**Getting the beam angle and the electric field from a conductance ratio**

Yes, you can get both from a resistance measurement. Suppose your graphene p-n junction conducts 0.6 times as well at 2.1 T as at zero field. In the figure, find where the purple curve crosses the grey arc of radius 0.6, and note which ray passes through that point.

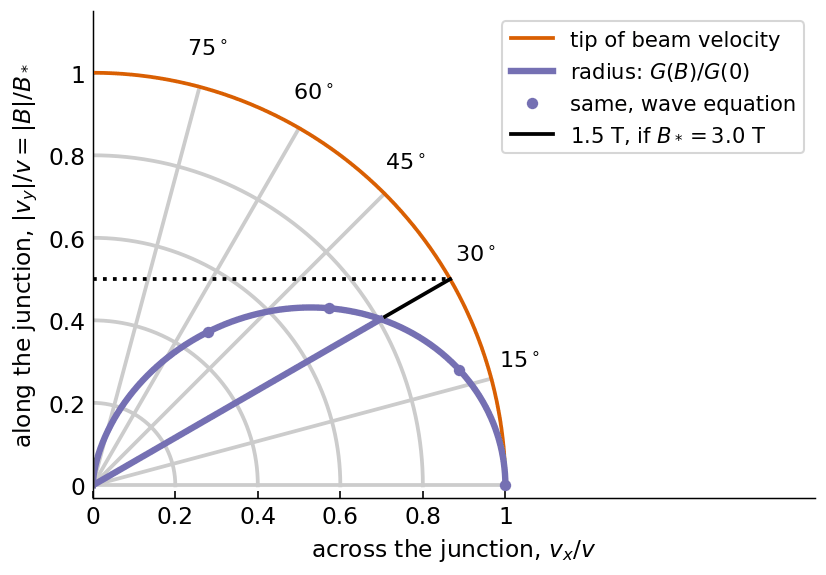

That ray gives the direction of the perfectly transmitted beam, measured from the junction normal. Follow it out to the orange arc and read the height there: about 0.7. So $B_*\approx 2.1/0.7=3.0$ T, and with the graphene velocity $v=10^6$ m/s the electric field in the junction is $E=vB_*\approx3\times10^6$ V/m.

Why does one ray link them? Per metre crossed, the magnetic field changes this electron's momentum along the junction by $eB$, while the electric field changes its kinetic energy by $eE$. Their ratio fixes the sideways velocity, $|v_y|/v=vB/E=B/B_*$. The conductance ratio is $(1-B^2/B_*^2)^{3/4}$, which is $\cos^{3/2}\theta$ for a beam tilted by $\theta$.

This holds for ballistic electrons, uniform fields, $B<B_*$ and contacts that fill every incoming channel. Long ballistic leads in the same magnetic field break the last condition, so don't use the reading there.